# Two opposing errors in the Davidson correction

The Davidson correction, $E_Q=(1-c_0^2)E_c$, estimates the energy missing from CISD using only its correlation energy $E_c$ and reference coefficient $c_0$. Consider $N$ non-interacting copies of a two-site Hubbard model, each holding one electron pair, with hopping $t$ and on-site repulsion $U$.

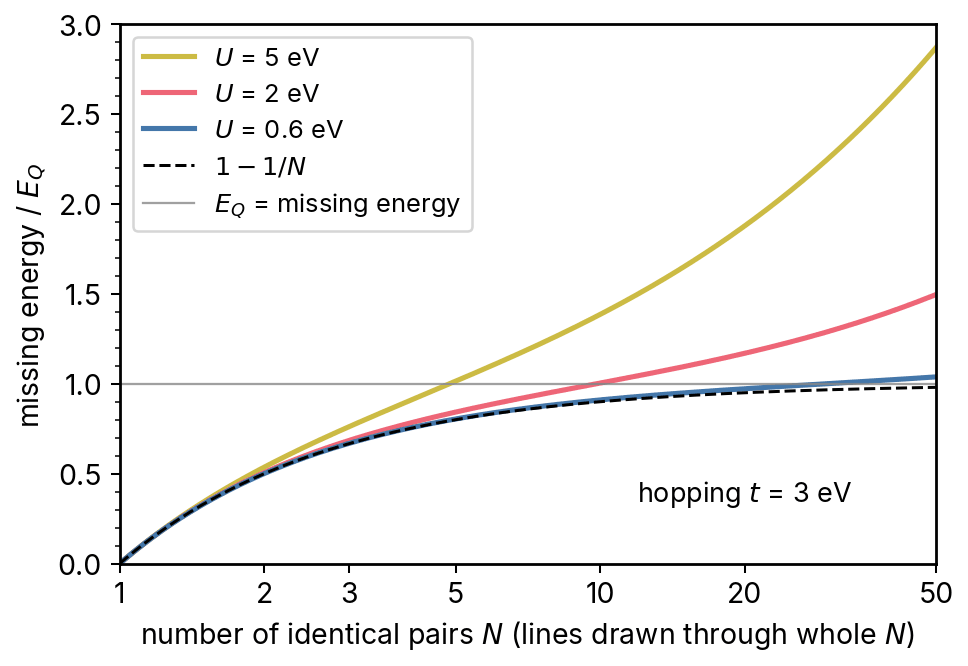

Below the grey line the correction is too large; above it, too small. The dashed curve shows the first error. At leading order the missing energy comes from quadruple excitations, in which two different pairs are each doubly excited. These give $N(N-1)$ ordered combinations, but $E_Q$ counts $N^2$, including each pair with itself. The surplus energy scales as $NU^4$.

The coloured curves leave the dashed one because of a second error, of opposite sign. At the next order, $E_Q$ falls short by an energy scaling as $N^3U^6$. Equating the two gives a crossing at

$$N_\times\propto \frac{1}{U}.$$

Test this where the curves meet the grey line. From red to blue, $U$ falls by a factor of 3.3 and $N_\times$ grows about threefold. From yellow to red, $U$ falls by 2.5 but $N_\times$ only doubles: at stronger coupling, higher orders matter.

Each crossing is thus a cancellation. Split the system there into single pairs and the cancellation is lost: at the left edge, all of $E_Q$ is error.